# Level shift and barrier leakage at a high oxide step

**Question.** Electrons in the $\Delta_4$ valleys of silicon are held by an electric field against a (001) interface with an oxide. Find how far each low subband lies below its hard-wall value when the oxide step $V$ is high but finite. Find also the probability that the electron is in the oxide. Show that both results are independent of the subband index to leading order, find the first term that depends on the index, and evaluate the results for a field of 10 MV/m.

## Premises and conventions

- The interface is the plane $z=0$, with silicon at $z>0$ and oxide at $z<0$. The elementary charge is $e>0$ and an electron carries $-e$. The field has magnitude $F$ and points along $+z$, so the electron is pushed towards the interface.
- Energies are measured from the $\Delta_4$ band edge in silicon at $z=0^+$. The potential energy is $U(z)=eFz$ in the silicon and the constant $V$ in the oxide, which extends to $z\to-\infty$. Part 6 relaxes the constant field in the silicon.
- A single-valley effective-mass description holds, without coupling between valleys and without an image potential. The long axes of the $\Delta_4$ ellipsoids lie in the interface plane, so the mass for motion along $z$ is the transverse mass. It is called $m_w$. The oxide mass is $m_b$.
- The subband edge is considered: the in-plane wavevector, measured from the valley minimum, is zero.
- The envelope $\psi(z)$ is continuous and obeys
$$-\frac{\hbar^2}{2}\frac{d}{dz}\left(\frac{1}{m(z)}\frac{d\psi}{dz}\right)+U(z)\,\psi=E\psi .$$
- "Leakage" means the probability $P$ of finding the electron at $z<0$.

The high-step limit is $V\to\infty$ at fixed $F$, $m_w$, $m_b$ and subband index $n=1,2,\dots$

## Part 1. Solutions on the two sides (4 marks)

**Silicon.** Define the length
$$\ell=\left(\frac{\hbar^2}{2m_w eF}\right)^{1/3},\qquad\text{so that}\qquad eF\ell=\frac{\hbar^2}{2m_w\ell^2}.$$
Put $E=eF\ell\,\varepsilon$ and $x=z/\ell-\varepsilon$. Dividing the wave equation by $eF\ell$ gives
$$\frac{d^2\psi}{dx^2}=x\,\psi .$$
Its independent solutions are $\mathrm{Ai}(x)$ and $\mathrm{Bi}(x)$. The second grows without bound as $x\to\infty$, so normalisation removes it. Up to a constant factor,
$$\psi(z)=\mathrm{Ai}\!\left(\frac{z}{\ell}-\varepsilon\right),\qquad z>0 .$$

**Oxide.** For $E<V$ the solution that decays as $z\to-\infty$ is
$$\psi(z)=\psi(0)\,e^{\kappa_E z},\qquad \kappa_E=\frac{\sqrt{2m_b(V-E)}}{\hbar}=\kappa\sqrt{1-\frac{E}{V}},\qquad \kappa=\frac{\sqrt{2m_bV}}{\hbar}.$$

## Part 2. Matching condition (5 marks)

Integrate the wave equation from $-\eta$ to $+\eta$ and let $\eta\to0$. The potential and $\psi$ are bounded, so their integrals vanish. What remains is continuity of $\psi'/m$:
$$\frac{\psi'(0^+)}{m_w}=\frac{\psi'(0^-)}{m_b}=\frac{\kappa_E\,\psi(0)}{m_b}.$$
Therefore
$$\frac{\psi(0)}{\psi'(0^+)}=d,\qquad d=\frac{m_b}{m_w\kappa_E}.$$
The tangent to the silicon envelope at $z=0^+$ crosses zero at $z=-d$, inside the oxide. With $\delta=d/\ell$ and the solution of Part 1,
$$\frac{\mathrm{Ai}(-\varepsilon)}{\mathrm{Ai}'(-\varepsilon)}=\delta .\tag{1}$$

Let $d_0$ and $\delta_0$ be the values obtained with $\kappa$ in place of $\kappa_E$, and let $r$ be the mass ratio:
$$d_0=\frac{m_b}{m_w\kappa},\qquad \delta_0=\frac{d_0}{\ell},\qquad r=\frac{m_w}{m_b}.$$
The ratio of the field energy to the step follows from the definitions of $\ell$ and $\kappa$:
$$\frac{eF\ell}{V}=\frac{\hbar^2/(2m_w\ell^2)}{\hbar^2\kappa^2/(2m_b)}=\frac{m_b}{m_w\kappa^2\ell^2}=r\,\delta_0^2 .\tag{2}$$
Hence $E/V=r\delta_0^2\varepsilon$ and
$$\delta=\frac{\delta_0}{\sqrt{1-r\delta_0^2\varepsilon}} .\tag{3}$$
For given $r$ and $n$, the dimensionless level depends on the single small parameter $\delta_0\propto V^{-1/2}$.

## Part 3. The level shift (7 marks)

**Hard wall.** For $V\to\infty$, $\delta_0\to0$ and condition (1) becomes $\mathrm{Ai}(-\varepsilon)=0$. Write the zeros of $\mathrm{Ai}$ as $-a_n$ with $0<a_1<a_2<\dots$ The hard-wall levels are
$$E_n^{(0)}=eF\ell\,a_n .$$

**A level near each hard-wall level.** Conditions (1) and (3) together read $G(\varepsilon,\delta_0)=0$ with
$$G=\mathrm{Ai}(-\varepsilon)\sqrt{1-r\delta_0^2\varepsilon}-\delta_0\,\mathrm{Ai}'(-\varepsilon).$$
This function is analytic near $(a_n,0)$, and there $\partial G/\partial\varepsilon=-\mathrm{Ai}'(-a_n)$. This derivative is nonzero: if $\mathrm{Ai}$ and $\mathrm{Ai}'$ vanished at the same point, the second-order equation would force $\mathrm{Ai}$ to vanish everywhere. By the implicit function theorem one analytic branch $\varepsilon_n(\delta_0)$ starts from $a_n$.

**Expansion.** Write $\varepsilon_n=a_n-s$. The Airy equation gives the derivatives at $x=-a_n$:
$$\mathrm{Ai}''=x\,\mathrm{Ai}=0,\qquad \mathrm{Ai}'''=\mathrm{Ai}+x\,\mathrm{Ai}'=-a_n\mathrm{Ai}'.$$
Consequently
$$\mathrm{Ai}(-a_n+s)=\mathrm{Ai}'(-a_n)\left[s-\frac{a_ns^3}{6}+O(s^4)\right],$$
$$\mathrm{Ai}'(-a_n+s)=\mathrm{Ai}'(-a_n)\left[1-\frac{a_ns^2}{2}+O(s^3)\right].$$
Their quotient turns (1) into
$$s+\frac{a_n s^3}{3}+O(s^4)=\delta .\tag{4}$$
Expansion of (3), with $\varepsilon=a_n+O(\delta_0)$, gives
$$\delta=\delta_0+\frac{r a_n}{2}\delta_0^3+O(\delta_0^4).$$
To first order $s=\delta_0$. Inserting this in the cubic term of (4) yields
$$s=\delta_0+a_n\left(\frac r2-\frac13\right)\delta_0^3+O(\delta_0^4).\tag{5}$$

**Result.** Since $E_n-E_n^{(0)}=-eF\ell s$ and $\ell\delta_0=d_0$,
$$\boxed{E_n-E_n^{(0)}=-\frac{eF\,m_b}{m_w\kappa}\left[1+a_n\left(\frac{m_w}{2m_b}-\frac13\right)\delta_0^2+O(\delta_0^3)\right]}\tag{6}$$
The prefactor does not contain $n$. For $m_w/m_b\neq2/3$ the index first appears at relative order $\delta_0^2$.

**Meaning of the prefactor.** Move a hard wall from $z=0$ to $z=-d_0$ and continue the potential $eFz$ up to it. The envelope becomes $\mathrm{Ai}((z+d_0)/\ell-a_n)$, and its energy is $eF\ell a_n-eFd_0$. To leading order, the finite step therefore acts as this displaced wall, which lowers every level by the same amount.

## Part 4. The barrier probability (7 marks)

**Weight in the silicon.** Differentiation and the Airy equation give
$$\frac{d}{dx}\left[x\,\mathrm{Ai}^2-\mathrm{Ai}'^2\right]=\mathrm{Ai}^2+2x\,\mathrm{Ai}\,\mathrm{Ai}'-2x\,\mathrm{Ai}\,\mathrm{Ai}'=\mathrm{Ai}^2 .$$
The bracket vanishes as $x\to\infty$, so
$$\int_0^\infty\psi^2\,dz=\ell\left[\varepsilon\,\mathrm{Ai}^2(-\varepsilon)+\mathrm{Ai}'^2(-\varepsilon)\right]=\ell\,\mathrm{Ai}'^2(-\varepsilon)\left[1+\varepsilon\delta^2\right].$$
The last step uses (1).

**Weight in the oxide.** From $\delta=m_b/(m_w\kappa_E\ell)$ follows $1/\kappa_E=r\ell\delta$. Therefore
$$\int_{-\infty}^0\psi^2\,dz=\frac{\mathrm{Ai}^2(-\varepsilon)}{2\kappa_E}=\frac{r\ell\delta}{2}\,\delta^2\,\mathrm{Ai}'^2(-\varepsilon).$$

**Probability.** Dividing the oxide weight by the sum of both weights gives
$$P_n=\frac{\tfrac r2\delta^3}{1+\varepsilon_n\delta^2+\tfrac r2\delta^3}.\tag{7}$$
The numerator expands as $\tfrac r2\delta_0^3\left(1+\tfrac32ra_n\delta_0^2+\dots\right)$ and the denominator as $1+a_n\delta_0^2+\dots$ Thus
$$P_n=\frac r2\delta_0^3\left[1+a_n\left(\frac{3r}{2}-1\right)\delta_0^2+O(\delta_0^3)\right].$$
By (2), $r\delta_0^2=eF\ell/V$, so the prefactor is $\frac{1}{2}\frac{eF\ell\delta_0}{V}=\frac{1}{2}\frac{eFd_0}{V}$. Hence
$$\boxed{P_n=\frac{m_b\,eF}{2m_wV\kappa}\left[1+3a_n\left(\frac{m_w}{2m_b}-\frac13\right)\delta_0^2+O(\delta_0^3)\right]}\tag{8}$$
To leading order the probability is half the ratio of the downward shift to the step. It scales as $V^{-3/2}$, while the shift scales as $V^{-1/2}$.

## Part 5. Consistency of the two results (3 marks)

The step enters the Hamiltonian as $V\,\Theta(-z)$, where $\Theta$ is the unit step function. The matching rules for $\psi$ and $\psi'/m$ do not contain $V$. The Hellmann–Feynman theorem for a normalised bound state then gives
$$\frac{\partial E_n}{\partial V}=\langle\Theta(-z)\rangle=P_n .$$
The hard-wall level does not depend on $V$, and $\kappa\propto V^{1/2}$. The leading term of (6) therefore yields
$$\frac{\partial}{\partial V}\left(-\frac{eFm_b}{m_w\kappa}\right)=\frac{m_b\,eF}{2m_wV\kappa},$$
which is the leading term of (8). The correction in (6) contributes a term proportional to $\delta_0^3\propto V^{-3/2}$ to the energy. Differentiation brings down the exponent $-3/2$ instead of $-1/2$, which accounts for the factor 3 in (8).

## Part 6. A nearly constant field (6 marks)

Let the silicon potential now be a smooth function $U(z)$ with $U(0)=0$ and
$$|U'(z)-eF|\le\eta\,eF,\qquad 0\le\eta<1 .$$
The slope is at least $(1-\eta)eF>0$, so $U$ rises without bound and the hard-wall levels are discrete. Let $\varphi$ be a real, normalised hard-wall state with energy $E^{(0)}$, and let $\psi$ be the corresponding state for a finite step.

**Slope at the wall.** Multiply the equation for $\varphi$ by $\varphi'$ and integrate over $z>0$. The kinetic term gives
$$-\frac{\hbar^2}{2m_w}\int_0^\infty\varphi''\varphi'\,dz=\frac{\hbar^2}{4m_w}\varphi'(0)^2 .$$
Integration by parts, with $\varphi(0)=0$ and decay at infinity, gives
$$\int_0^\infty(U-E^{(0)})\varphi\varphi'\,dz=-\frac12\int_0^\infty U'\varphi^2\,dz .$$
The sum of the two terms is zero, so
$$\frac{\hbar^2}{2m_w}\varphi'(0)^2=\langle U'\rangle,\qquad \langle U'\rangle=\int_0^\infty U'\varphi^2\,dz .\tag{9}$$

**Shift.** Multiply the equation for $\psi$ by $\varphi$, subtract the equation for $\varphi$ multiplied by $\psi$, and integrate over $z>0$:
$$(E-E^{(0)})\int_0^\infty\varphi\psi\,dz=-\frac{\hbar^2}{2m_w}\,\psi(0)\,\varphi'(0).$$
The matching condition of Part 2 gives $\psi(0)=d\,\psi'(0^+)$. The decaying solution and its slope depend continuously on energy. As $V\to\infty$, therefore, $\psi'(0^+)\to\varphi'(0)$, the overlap integral tends to 1, and $d/d_0\to1$. With (9), the leading shift is
$$E-E^{(0)}\simeq-\frac{\hbar^2}{2m_w}d_0\,\varphi'(0)^2=-d_0\langle U'\rangle .$$

**Probability.** In the same limit,
$$P\simeq\frac{d_0^2\varphi'(0)^2}{2\kappa}=\frac{m_wd_0^2}{\hbar^2\kappa}\langle U'\rangle=\frac{m_b}{2m_wV\kappa}\langle U'\rangle ,$$
where $\hbar^2\kappa^2=2m_bV$ was used.

**Bound.** The mean slope obeys $(1-\eta)eF\le\langle U'\rangle\le(1+\eta)eF$ for every hard-wall state. The leading shift and the leading probability thus differ from their constant-field values by at most the fraction $\eta$. For $\eta=0$ the leading terms of (6) and (8) return.

## Part 7. Numerical illustration (6 marks)

Take a model of $\Delta_4$ electrons at a silicon–oxide interface in a constant field of 10 MV/m. The assumed parameters are a step $V=$ 3 eV, a silicon mass $m_w=$ 0.2 $m_e$ and an oxide mass $m_b=$ 0.5 $m_e$, where $m_e$ is the free-electron mass.

**Lengths and small parameter.**

- Field length: $\ell=$ 2.67 nm, with field energy $eF\ell=$ 26.7 meV.
- Decay constant: $\kappa=$ 6.27 nm$^{-1}$.
- Wall displacement: $d_0=m_b/(m_w\kappa)=$ 0.398 nm.
- Small parameter: $\delta_0=d_0/\ell=$ 0.149.

**Leading results, common to the low subbands.**
$$E_n^{(0)}-E_n\simeq\frac{eFm_b}{m_w\kappa},\qquad P_n\simeq\frac{m_beF}{2m_wV\kappa}.$$
The downward shift is 3.98 meV and the barrier probability is 6.64 × 10⁻⁴.

**Comparison with the full matching condition.** The next table uses the numerical roots of (1) with (3), and the probability (7).

| $n$ | $E_n^{(0)}$ (meV) | $E_n$ (meV) | Downward shift (meV) | $P_n$ |
|---|---|---|---|---|
| 1 | 62.4 | 58.5 | 3.96 | 6.51 × 10⁻⁴ |
| 2 | 109 | 105 | 3.94 | 6.42 × 10⁻⁴ |
| 3 | 147 | 144 | 3.92 | 6.35 × 10⁻⁴ |

For $n=3$ the shift is smaller than the leading value by 1.5 percent, and the probability is smaller by 4.4 percent. The sign agrees with (6) and (8), because here $m_w/(2m_b)<1/3$ makes both corrections negative.

How quickly do the subband shifts approach their common leading value as the step rises? The plot shows the downward shift from (1) with (3), divided by $eFd_0$, against $V$ for a field of 10 MV/m and masses $m_w=$ 0.2 $m_e$ and $m_b=$ 0.5 $m_e$. The three curves lie below 1 and draw together towards it as $V$ grows, with $n=3$ the furthest from the leading result throughout.

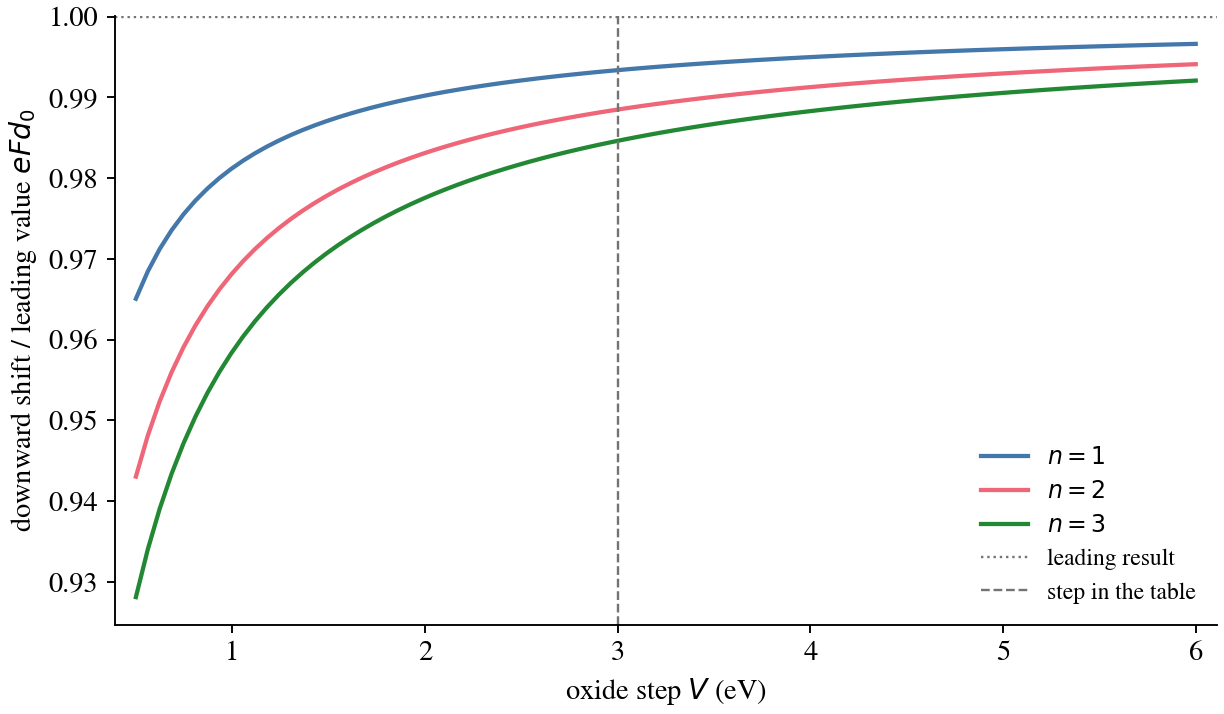

**Answer.** In this model the three lowest $\Delta_4$ subbands fall by 3.92 to 3.96 meV from their hard-wall energies, and the probability that the electron is in the oxide lies between 6.35 × 10⁻⁴ and 6.51 × 10⁻⁴.